\paragraph{What the symbols mean.}
A uniform field acts between parallel plates a distance $d$ apart. One electron leaves the cathode at the start of each avalanche. The premises about the gas and the cathode are these.
\begin{itemize}
\item Over a path $dx$ toward the anode, each electron ionises with probability $\alpha\,dx$, independently of its past and of the other electrons. The coefficient $\alpha$ is constant along the gap.
\item Each ionisation adds one electron and one positive ion. There is no attachment, recombination or sideways loss.
\item Every ion reaches the cathode and there releases one electron with probability $\gamma$, where $0<\gamma<1$, or none with probability $1-\gamma$. Ions act independently, and no other feedback is present.
\item The field, $\alpha$ and $\gamma$ keep their initial values throughout the branching process that defines survival of a chain.
\end{itemize}
The mean electron gain and the feedback number are written
\begin{equation}
M=e^{\alpha d},\qquad q=\gamma\,(M-1).
\end{equation}
A chain is the seed electron together with all its descendants through ion feedback. It ignites the gap if it never dies out; $P$ is the probability of this for one seed.

\paragraph{Why the avalanche size is geometric.}
Let $N(x)$ be the number of electrons after a path $x$, with $N(0)=1$, and let $F(s,x)=\langle s^{N(x)}\rangle$ for $0<s\le 1$. Split a path $x+dx$ into a first piece $dx$ and a remainder $x$. In the first piece the electron either stays single or becomes two, and the two then multiply independently over the remainder. Hence
\begin{equation}
F(s,x+dx)=(1-\alpha\,dx)\,F(s,x)+\alpha\,dx\,F(s,x)^2+o(dx),
\end{equation}
which gives
\begin{equation}
\frac{\partial F}{\partial x}=-\alpha F(1-F),\qquad F(s,0)=s .
\end{equation}
Since $F>0$, the ratio $(1-F)/F=1/F-1$ can be differentiated:
\begin{equation}
\frac{\partial}{\partial x}\,\frac{1-F}{F}
=-\frac{1}{F^2}\frac{\partial F}{\partial x}
=\alpha\,\frac{1-F}{F}.
\end{equation}
The ratio therefore grows as $e^{\alpha x}$ from its initial value $(1-s)/s$. At $x=d$ this yields
\begin{equation}
F(s,d)=\frac{s}{s+M(1-s)}=\frac{s/M}{1-(1-1/M)s}.
\end{equation}
Expansion in powers of $s$ gives the Yule distribution
\begin{equation}
\Pr(N=n)=\frac1M\left(1-\frac1M\right)^{n-1},\qquad n=1,2,\dots
\end{equation}

\paragraph{Why $M-1$ appears and not $M$.}
The seed electron came from the cathode and left no ion in the gas. An avalanche that delivers $N$ electrons to the anode has made $N-1$ ions. Their generating function is $F$ divided by its argument. With argument $u$,
\begin{equation}
\langle u^{N-1}\rangle=\frac{1}{u+M(1-u)}=\frac{1}{1+(M-1)(1-u)} .
\end{equation}

\paragraph{How feedback keeps the geometric form.}
Let $K$ be the number of electrons that the ions of one avalanche release from the cathode. One ion contributes the factor $1-\gamma+\gamma s$ to $\langle s^K\rangle$. Given $j$ ions, independence makes the factor $(1-\gamma+\gamma s)^j$. Averaging over $j$ amounts to setting $u=1-\gamma+\gamma s$ in the previous result. This $u$ is positive for $0\le s\le1$, and $1-u=\gamma(1-s)$, so
\begin{equation}
G(s)=\langle s^K\rangle=\frac{1}{1+q(1-s)} .
\end{equation}
The expansion in $s$ is again geometric:
\begin{equation}
\Pr(K=k)=\frac{q^k}{(1+q)^{k+1}},\qquad k=0,1,2,\dots
\end{equation}
Its mean is $G'(1)=q$. The gain $M$ and the yield $\gamma$ enter the fate of a chain through this one number. A single avalanche leaves no successor with probability $1/(1+q)$, which is positive for every finite $q$; a mean above one therefore does not make each seed succeed.

\paragraph{Which root is the extinction probability.}
Call the seed generation 0 and the electrons released by the ions of generation $n$ generation $n+1$. Generations are counted by descent, so they may overlap in time. Let $\epsilon_n$ be the probability that generation $n$ is empty. Then $\epsilon_0=0$. Generation $n+1$ is empty when each of the $K$ first successors has no descendants after $n$ further generations. Each successor starts at the cathode under the same conditions as the seed, so
\begin{equation}
\epsilon_{n+1}=\sum_{k=0}^{\infty}\Pr(K=k)\,\epsilon_n^{\,k}=G(\epsilon_n).
\end{equation}
For $q\neq1$ the solution is
\begin{equation}
\epsilon_n=\frac{q^n-1}{q^{n+1}-1}.
\end{equation}
It holds at $n=0$. If it holds at $n$, then
\begin{equation}
1-\epsilon_n=\frac{q^n(q-1)}{q^{n+1}-1},
\qquad
1+q(1-\epsilon_n)=\frac{q^{n+2}-1}{q^{n+1}-1},
\end{equation}
and the reciprocal of the last expression is the formula at $n+1$. For $q=1$ the same recursion gives $\epsilon_n=n/(n+1)$.

An empty generation stays empty, so the events counted by $\epsilon_n$ are nested and their probabilities tend to the probability of eventual extinction. The limit is $1$ for $q\le1$ and $1/q$ for $q>1$. Therefore
\begin{equation}
P=\begin{cases}0,& q\le 1,\\[2pt] 1-\dfrac1q,& q>1.\end{cases}
\end{equation}
The fixed-point equation $s=G(s)$ reads $(1-s)(qs-1)=0$ and has both $s=1$ and $s=1/q$ as roots. The recursion from $\epsilon_0=0$ selects $1/q$ when $q>1$.

\paragraph{How late a doomed chain can die.}
For $q>1$, the probability that generation $n$ is occupied although the chain later dies out is
\begin{equation}
\frac1q-\epsilon_n=\frac{q-1}{q\,(q^{n+1}-1)}=\frac{P}{q^{n+1}-1}.
\end{equation}
It tends to zero as $n$ grows, and the decay is slower the closer $q$ lies to one.

\paragraph{From one seed to a waiting time.}
The voltage is switched on at $t=0$, with no charges left in the gap from earlier times. From then on, seeds leave the cathode singly as a Poisson process of constant rate $Y$, and their chains develop independently. Take $q>1$. The number of seeds released in a time $\tau$ has mean $Y\tau$, and each fails with probability $1-P$. The probability that no successful seed has been released is
\begin{equation}
\sum_{n=0}^{\infty}e^{-Y\tau}\frac{(Y\tau)^n}{n!}(1-P)^n
=e^{-Y\tau}e^{Y\tau(1-P)}=e^{-YP\tau}.
\end{equation}
Successful seeds thus arrive at the reduced rate $YP$.

\paragraph{Where the formative time enters.}
Ignition is taken to be registered a fixed time $t_f$ after release of a successful seed. Because $t_f$ is the same for all of them, a later successful seed cannot overtake an earlier one, and the first successful seed sets the ignition time. A gap is unignited at $t>t_f$ exactly when no successful seed was released between $0$ and $t-t_f$. Setting $\tau=t-t_f$ gives the Laue law for the expected fraction $R$ of identical, independent runs not yet ignited:
\begin{equation}
R(t)=\begin{cases}1,& t\le t_f,\\[2pt] e^{-YP(t-t_f)},& t>t_f.\end{cases}
\end{equation}
The mean of a non-negative waiting time is the integral of its survival probability, so
\begin{equation}
\langle t\rangle=\int_0^\infty R(t)\,dt=t_f+\frac{1}{YP}.
\end{equation}

\paragraph{What a Laue plot can separate.}
For $t>t_f$,
\begin{equation}
\ln R=-YP\,(t-t_f).
\end{equation}
The line reaches $\ln R=0$ at $t_f$, and its slope gives the product $YP$. If $q$ is known, $P=1-1/q$ follows, and the slope then gives $Y$. Two voltages with equal $Y$ give a ratio of slopes equal to the ratio of their values of $P$.

\paragraph{What $Y$ counts.}
Suppose instead that each radiation event releases $m$ cathode electrons at once, with events at rate $Y_e$. All $m$ independent chains fail with probability $q^{-m}$, so ignition events start at the rate
\begin{equation}
Y_e\left(1-q^{-m}\right)=Y_eP\sum_{j=0}^{m-1}q^{-j}.
\end{equation}
For $m\ge2$ and $q>1$ the sum is less than $m$. Inserting the mean electron rate $mY_e$ for $Y$ in the single-seed law would therefore overstate the ignition rate.

\paragraph{Numerical illustration: a nitrogen model at 4 Torr.}
Let the gap be 1 cm wide and the voltage 580 V. With $p$ the pressure and $V$ the voltage, the ionisation coefficient is modelled by the Townsend form
\begin{equation}
\alpha=A\,p\,\exp\!\left(-\frac{B\,p\,d}{V}\right).
\end{equation}
The assumed parameters are $A=$ 10 cm$^{-1}$ Torr$^{-1}$, $B=$ 300 V cm$^{-1}$ Torr$^{-1}$ and $\gamma=$ 0.01. Background radiation is assumed to release single cathode electrons at $Y=$ 2 s$^{-1}$, and the assumed formative time is 0.2 ms. The results below belong to this model.

The threshold $q=1$ means $\alpha d=\ln(1+1/\gamma)$. Solving the Townsend form for the voltage gives
\begin{equation}
V_b=\frac{B\,p\,d}{\ln\!\left[\dfrac{A\,p\,d}{\ln(1+1/\gamma)}\right]},
\end{equation}
which is 556 V. The applied voltage lies above it. There $\alpha d=$ 5.05, $M=$ 156 and $q=$ 1.55, so
\begin{equation}
P=1-\frac1q
\end{equation}
equals 0.357. The probability that generation 10 is occupied and the chain later dies out is 0.28\,\%.

The onset at $V_b$ sharpens with each later generation: the probability $1-\epsilon_n$ that generation $n$ is occupied falls toward $P$, which is zero up to $V_b$ and rises continuously above it. The curves show $n=1$, 3 and 10 and the limit $P$ against the voltage, with $p=$ 4 Torr, $d=$ 1 cm, $\gamma=$ 0.01 and the assumed $A$ and $B$ held fixed. Near $V_b$ the curve for generation 10 still lies visibly above $P$, because doomed chains die out slowly there.

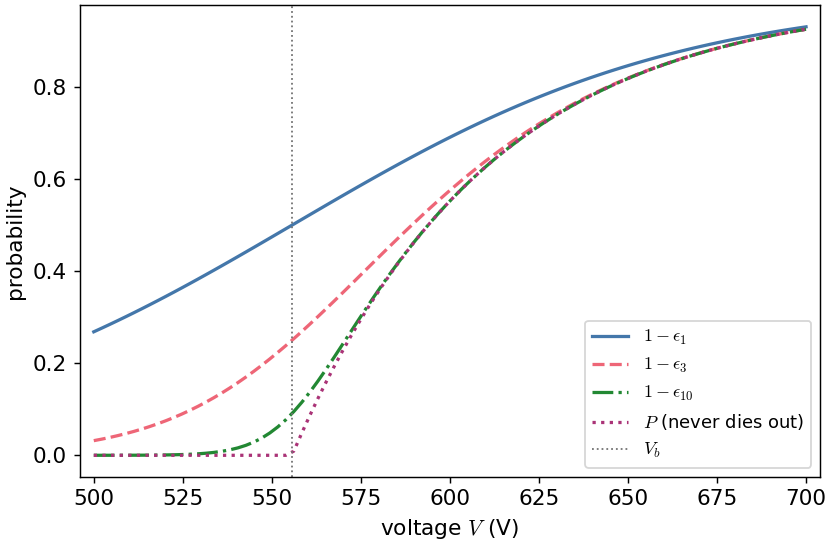

The mean wait for a successful seed, $1/(YP)$, is 1.40 s. At $t=$ 3 s the expected unignited fraction is 11.8\,\%. Setting $P=1$ in the exponent would give 0.248\,\% instead: the failed chains account for the difference.